Dear colleague,

When neighbouring hydroxyls on an oxide condense in random pairs, some of them lose every partner and stay behind. For an array in which each OH has four neighbours, the tree model worked out below leaves one OH in nine. The problems build this number step by step and then turn it into surface densities and annealing times.

**The model.** Each site initially carries one OH group and has $q$ neighbouring sites. Two neighbouring groups can condense,

$$\mathrm{M{-}OH + HO{-}M \longrightarrow M{-}O{-}M + H_2O},$$

after which both sites have lost their OH for good. Water does not return, and neither hydroxyls nor protons hop between sites. Every neighbouring pair that still has both OH groups condenses at the same rate $k(t)$, which may follow a temperature ramp. I require $\int_0^\infty k\,dt=\infty$, so that the process runs to its end.

The sites form a Bethe lattice: an infinite tree, without closed rings, in which every site has $q$ neighbours. I call a link between neighbouring sites a bond. All sites are equivalent, so "fraction of sites" means the probability that a given site is in the stated condition. An OH is *isolated* if none of its neighbouring sites carries an OH. The *stranded fraction* $f$ is the fraction of the initial OH groups that remain at the end.

## Problem 1. Replace time by a mark on each bond

Show that the final pattern can be found by giving each bond one random number between 0 and 1, and that this pattern does not depend on the temperature ramp.

**Solution.** Let each bond carry an independent random clock that rings at rate $k(t)$. If both ends carry OH when it rings, they condense; otherwise nothing happens. A pair with both OH groups present therefore condenses at rate $k(t)$, as the model demands.

The first ring of a bond settles its role. If both ends carry OH at that moment, both are lost. If not, at least one end has already lost its OH and cannot regain it. In either case the two ends never again carry OH together, and later rings of this bond do nothing.

The probability that a bond has rung by time $t$ is

$$\tau(t)=1-\exp\left(-\int_0^t k(t')\,dt'\right).$$

This quantity rises from 0 towards 1. Give each bond as its mark $m$ the value of $\tau$ at its first ring. The probability of $m\le\tau$ is then $\tau$ itself, so the marks are independent and uniformly distributed between 0 and 1.

To find the pattern, go through the bonds in order of increasing mark and condense each pair that still has both OH groups. The rate $k(t)$ has dropped out of this rule. A ramp changes when a given $\tau$ is reached, but not the distribution of patterns at that $\tau$.

As $\tau\to1$, every bond has rung. No two neighbouring sites then both carry OH, so every remaining OH is isolated.

## Problem 2. How far does a site feel its surroundings?

On an infinite lattice there is no first bond from which to start the ordered procedure. Show that the fate of a chosen site is nevertheless determined, with probability one, by finitely many bonds.

**Solution.** Call the chosen site the centre. Whether it condenses with a neighbour across a bond of mark $m_1$ depends on whether that neighbour still has its OH just before $m_1$. That in turn depends on the neighbour's other bonds with marks $m_2<m_1$, and so on. Influence reaches the centre along outward paths whose marks decrease:

$$m_1>m_2>m_3>\dots$$

There are $q(q-1)^{n-1}$ outward paths of $n$ bonds. All $n!$ orders of the marks on such a path are equally likely, and one of them is the decreasing order. The expected number of influential paths of length $n$ is thus

$$E_n=\frac{q(q-1)^{n-1}}{n!}.$$

The probability that at least one such path exists is at most $E_n$. Since $E_{n+1}/E_n=(q-1)/(n+1)$ tends to zero, so does $E_n$. For $q=4$ and $n=12$ it is 0.00148.

An influential path of unlimited length would contain influential paths of every length $n$, so its probability is zero. Each site has finitely many neighbours, and hence the set of influential bonds is finite with probability one. The ordered procedure can start at the outer ends of this set and work inwards.

There is a second consequence. If the tree is cut off beyond $d$ shells around the centre, the centre's fate can change only if an influential path of $d+1$ bonds exists. The probability of finding the centre with OH therefore converges to its infinite-tree value as $d$ grows.

## Problem 3. The survival factor of one branch

Take a centre $C$ and one neighbour $B$. The branch of $B$ consists of the bond $CB$ and everything beyond it. Find the probability $g(\tau)$ that this branch offers $C$ no condensation partner up to $\tau$.

**Solution.** First I make "offers a partner" precise. Imagine $B$ and the sites beyond it evolving with the bond $CB$ removed. The branch offers a partner by $\tau$ if the mark $m$ of $CB$ satisfies $m\le\tau$ and $B$, in this separate evolution, still has its OH just before $m$.

The centre keeps its OH up to $\tau$ if and only if none of its branches offers a partner by then. Two steps show this:

- Suppose $C$ still has its OH at $\tau$, although some branch has offered a partner at $m\le\tau$. Before $m$ the bond $CB$ had not rung, so $B$ evolved as in the separate branch and had its OH. Both ends carried OH at $m$ and must have condensed, which is a contradiction.
- Suppose $C$ has lost its OH by $\tau$. It did so across some bond at mark $m$. Until then this bond had not rung, so $B$ had evolved as in the separate branch and still had its OH. That branch offered a partner.

Now let $u(s)$ be the probability that $B$ has its OH at $s$ in the separate evolution. The mark of $CB$ is uniform and independent of the bonds beyond $B$, so

$$g(\tau)=1-\int_0^\tau u(s)\,ds.$$

With $CB$ removed, $B$ has $q-1$ branches of its own. They share no bonds, so they are independent, and each is a copy of the branch we started from. The criterion just proved, applied to $B$, gives

$$u(s)=g(s)^{q-1}.$$

Inserting this and differentiating, we obtain

$$\frac{dg}{d\tau}=-g^{q-1},\qquad g(0)=1.$$

For $q>2$, consider the power $g^{-(q-2)}$:

$$\frac{d}{d\tau}\,g^{-(q-2)}=-(q-2)\,g^{-(q-1)}\,\frac{dg}{d\tau}=q-2.$$

It grows linearly from 1, and therefore

$$g(\tau)=\left[1+(q-2)\tau\right]^{-1/(q-2)}.$$

For the chain, $q=2$, the equation is $dg/d\tau=-g$, with the solution $g=e^{-\tau}$.

## Problem 4. The stranded fraction

Find the fraction $\theta(\tau)$ of sites that still carry OH, its final value $f$, and the limit of $f$ as $q\to2$.

**Solution.** The centre has $q$ independent branches, and none of them may offer a partner. Hence

$$\theta(\tau)=g(\tau)^q=\left[1+(q-2)\tau\right]^{-q/(q-2)}.$$

Setting $\tau=1$ gives the stranded fraction for $q>2$:

$$\boxed{f=(q-1)^{-q/(q-2)}}$$

To reach the chain, treat $q$ in this formula as a continuous variable and write $q=2+\varepsilon$. Then

$$\ln f=-(2+\varepsilon)\,\frac{\ln(1+\varepsilon)}{\varepsilon}\;\longrightarrow\;-2
\qquad(\varepsilon\to0),$$

because $\ln(1+\varepsilon)/\varepsilon\to1$. The limit is $f=e^{-2}$, or 0.135. The chain solution of Problem 3 gives the same value directly, since $g(1)^2=(e^{-1})^2$.

The exponent contains $q$ in its numerator because the centre has $q$ branches. Each neighbour has $q-1$ branches leading away from the centre, and this number sets the differential equation for $g$. Confusing the two would change the result.

## Problem 5. Isolated hydroxyls before the end

During the anneal, some of the remaining OH groups are already isolated while others still have partners. Find the isolated share $S(\tau)$ of the remaining OH groups, and check the result for $\theta$ against the rate of condensation.

**Solution.** Consider one branch at stage $\tau$. There are three possibilities:

1. It has offered the centre a partner. The probability is $1-g$.
2. Its bond $CB$ has not rung, and $B$ has its OH. The mark and the state of $B$ in the separate branch are independent, so the probability is $(1-\tau)g^{q-1}$.
3. It has offered no partner, and $B$ has lost its OH. The probability is the remainder, $g-(1-\tau)g^{q-1}$.

An isolated OH at the centre requires the third case in all $q$ branches. A remaining OH requires the second or third case in each. The isolated share is the ratio of these two probabilities:

$$S=\left[\frac{g-(1-\tau)g^{q-1}}{g}\right]^q=\left[1-(1-\tau)g^{q-2}\right]^q.$$

Since $g^{q-2}=1/[1+(q-2)\tau]$, this becomes

$$S(\tau)=\left[\frac{(q-1)\tau}{1+(q-2)\tau}\right]^q.$$

The share starts at 0, when every OH has partners, and ends at 1, when all remaining groups are isolated.

For the check, let $P_2$ be the probability that both ends of a given bond carry OH. The bond must not have rung, and each end must have survived its other $q-1$ branches:

$$P_2=(1-\tau)\,g^{2(q-1)}.$$

A site can lose its OH across any of its $q$ bonds, so the rate law requires $d\theta/dt=-qkP_2$. From $\theta=g^q$ and $d\tau/dt=k(1-\tau)$ we find

$$\frac{d\theta}{dt}=q\,g^{q-1}\left(-g^{q-1}\right)k(1-\tau)=-qkP_2,$$

as required.

## Problem 6. Bracket the four-neighbour result with finite trees

For $q=4$ the formula gives $f=3^{-2}=1/9$. Confirm this value by following the centre of finite trees, without using the closed form of $g$.

**Solution.** Let the tree have $d$ shells around the centre. Sites inside the outermost shell have four neighbours; sites in that shell have no outward neighbours. Let $g_d(\tau)$ be the survival factor of one branch seen from the centre. Without any shells there is no partner, so $g_0=1$. The argument of Problem 3 then gives

$$g_{d+1}(\tau)=1-\int_0^\tau g_d(s)^3\,ds,$$

and the centre finally keeps its OH with probability $f_d=g_d(1)^4$.

Each $g_d$ is a polynomial. The first two steps are

$$g_1=1-\tau,\qquad g_2=\frac{3+(1-\tau)^4}{4}.$$

The infinite-tree factor $g$ satisfies the same equation with $g$ on both sides. Since $g_0=1\ge g$, the integral for $g_1$ is at least as large as that for $g$, and so $g_1\le g$. The next step reverses the inequality again. Even values of $d$ thus give upper bounds on $f$, and odd values give lower bounds:

| Shells $d$ | Probability $f_d$ that the centre keeps its OH | Bound on $f$ |
|---|---|---|
| 0 | 1 | upper |
| 1 | 0 | lower |
| 2 | 0.316 | upper |
| 3 | 0.0517 | lower |
| 4 | 0.137 | upper |

The value $1/9$, or 0.111, lies between the last two entries. By Problem 2, the sequence converges to the infinite-tree result as shells are added.

The entry for $d=1$ can be seen without an integral. The centre has four neighbours, none of which has another partner. The first bond to ring therefore removes the centre's OH.

## Problem 7. A square-like hydroxyl array on an oxide

Apply the result to a model oxide surface with one OH per site of a square array. Take an assumed site spacing $a=$ 0.4 nm and an assumed constant pair rate $k=$ 0.01 s⁻¹. Find:

- (a) the stranded OH density and the amount of water released;
- (b) the state of the surface after a hold of 100 s;
- (c) the time at which the remaining OH is 10 % above its final value;
- (d) the isolated share if the remaining OH is 0.25 of the initial amount.

**Solution.** I replace the square array by the Bethe lattice with $q=4$. This keeps the four neighbours of each site and drops the closed rings of the square grid. The formulas become

$$\theta=\frac{1}{(1+2\tau)^2},\qquad
S=\left(\frac{3\tau}{1+2\tau}\right)^4,\qquad
f=\frac19 .$$

**(a) End of the process.** The initial density is $n_0=1/a^2$, which is 6.25 nm⁻². One ninth of it is stranded:

$$n_{\text{stranded}}=\frac{1}{9a^2}.$$

This is 0.694 nm⁻². Each water molecule uses up two OH groups, so the water released per area is

$$n_{\mathrm{H_2O}}=\frac{1-f}{2}\,n_0=\frac{4}{9a^2},$$

or 2.78 nm⁻². The model thus releases four water molecules for each stranded OH, whatever the spacing.

**(b) After the hold.** With constant $k$, the stage reached is $\tau=1-e^{-kt}$, here 0.632. The remaining fraction is $\theta=$ 0.195, and the isolated share of this remainder is $S=$ 0.492. The product $\theta S$, equal to 0.0960, is the fraction of all initial OH groups that are already isolated.

**(c) Approach to the final value.** Let $\delta$ be the relative excess over $f$. Setting $\theta=(1+\delta)/9$ gives

$$\tau=\frac12\left(\frac{3}{\sqrt{1+\delta}}-1\right),\qquad
t=-\frac{\ln(1-\tau)}{k}.$$

For the stated excess, $\tau=$ 0.930 and $t=$ 266 s. The time scales as $1/k$. The final density does not contain $k$, so a faster rate shortens the anneal without removing more OH.

The remaining OH falls and the isolated OH rises towards the same final value, $f=1/9$. The curves show $\theta$ and $\theta S$, both as fractions of the initial OH groups, against time for $q=4$ and a constant rate $k=$ 0.01 s⁻¹. The vertical line marks 266 s, when the remaining OH is still 10 % above that value.

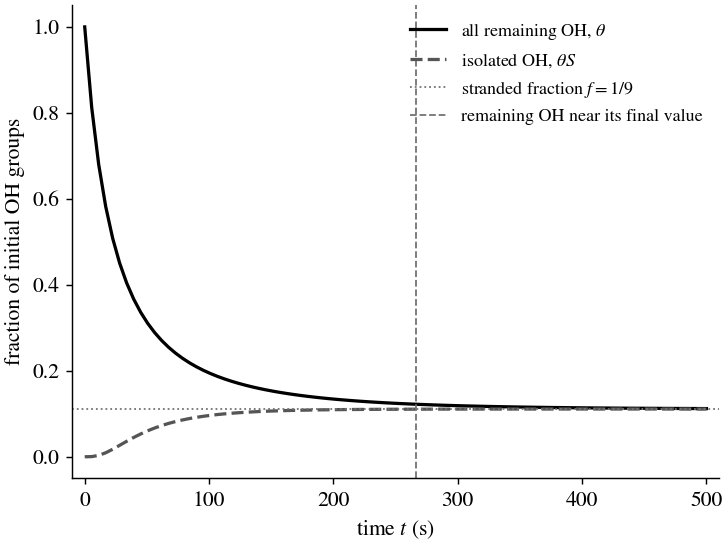

**(d) From a total OH reading to the isolated share.** The remaining fraction fixes the stage: $1+2\tau=1/\sqrt\theta$. Eliminating $\tau$ from $S$ gives

$$S=\left[\frac32\left(1-\sqrt\theta\right)\right]^4,\qquad \frac19\le\theta\le1.$$

The stated reading corresponds to $S=$ 0.316. This relation needs neither $k$ nor the temperature history. If you measure the total and the isolated OH separately, it tests the model without a fitted parameter.

**What the replacement by a tree means.** On the square grid, two branches leaving the same site can meet again around a ring of four sites. They are then not independent, and the product $g^4$ is no longer justified by the argument of Problem 3.

A single ring of four OH groups shows that rings can matter. The first condensation removes two neighbouring groups. The other two are neighbours of each other and condense later, so none is stranded. In the infinite chain each site also has two neighbours, yet the stranded fraction is $e^{-2}$. The number of neighbours alone does not determine the result.

The value $1/9$ therefore belongs to the four-neighbour tree, and for your square-like array it is the estimate obtained by leaving out the rings.